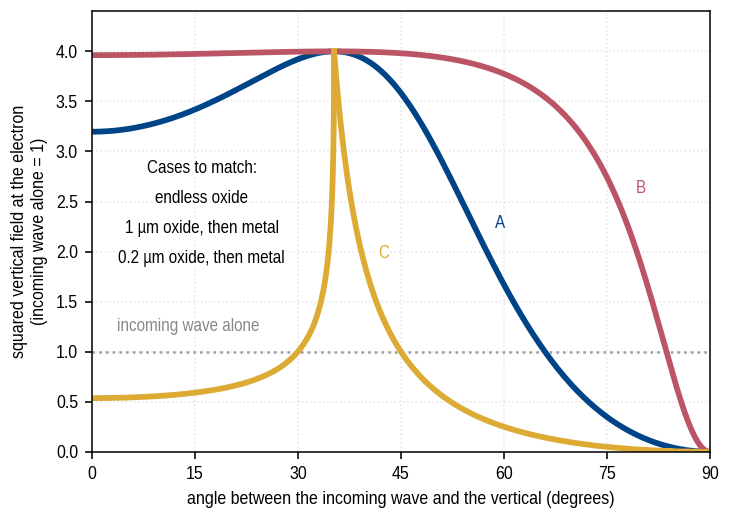

An infrared wave (photon energy 28 meV) travels up through silicon towards a layer of oxide, tilted 60° from the vertical. Its magnetic field lies parallel to the interface. An electron waits a few nanometres below the oxide, where the incoming and returning waves overlap. In this model nothing absorbs, the metal is ideal, and the permittivities are 11.7 for silicon and 3.9 for oxide.

Suppose the oxide is endless. Which curve describes the field at the electron, and what has happened to the wave?

1. **Curve A.** Part of the wave escapes into the oxide; the rest returns in step with the incoming wave.
2. **Curve B.** The whole wave returns, almost in step with the incoming wave.
3. **Curve C.** The whole wave returns, largely out of step with the incoming wave.
4. **Curve C.** Nearly the whole wave escapes into the oxide; hardly anything returns.

**Answer: 3**

Look at how each curve passes through the shared maximum. Only an endless oxide makes the wave's fate change there: at steeper incidence some of it escapes for good, while at flatter incidence the oxide field dies away with distance and all the energy returns. That switch leaves a sharp point. With metal behind the oxide, everything returns on both sides, and the curve stays rounded.

At 60°, then, the returning wave is as strong as the incoming one. Curve C stands at about 0.25 there, so the total vertical field is $\sqrt{0.25}=0.5$ times that of the incoming wave. Two equal waves with phase difference $\delta$ add up to $2\cos(\delta/2)$ times one of them. Setting this to 0.5 gives $\delta\approx150^\circ$, close to full opposition. The electron's vertical motion is driven only half as strongly as by the incoming wave alone, although no energy has been lost.

**Why the others fail**

- **Option 1** does fit the height of A at 60°: an in-step return carrying just under a tenth of the energy would produce it. The rounded maximum rules it out. A is the 1 µm oxide, where the metal sends everything back with a moderate phase shift.
- **Option 2** describes the wave correctly for B, but B is the 0.2 µm oxide. The thinner the layer, the closer the reflection comes to that of bare metal, which returns the vertical field in step. This is why B holds its plateau to flatter incidence than A.
- **Option 4** would put the curve near the dotted line, since the incoming wave would be left almost alone. To pull the field down as far as C at 60°, a returning wave must oppose it with at least half its amplitude.

Now follow C leftwards from 60°. It meets the dotted line twice, for opposite reasons. At 45° the whole wave still returns, a third of a cycle out of step, and the sum happens to be as strong as the incoming wave alone. At 30° the whole wave escapes, and the incoming wave really is alone.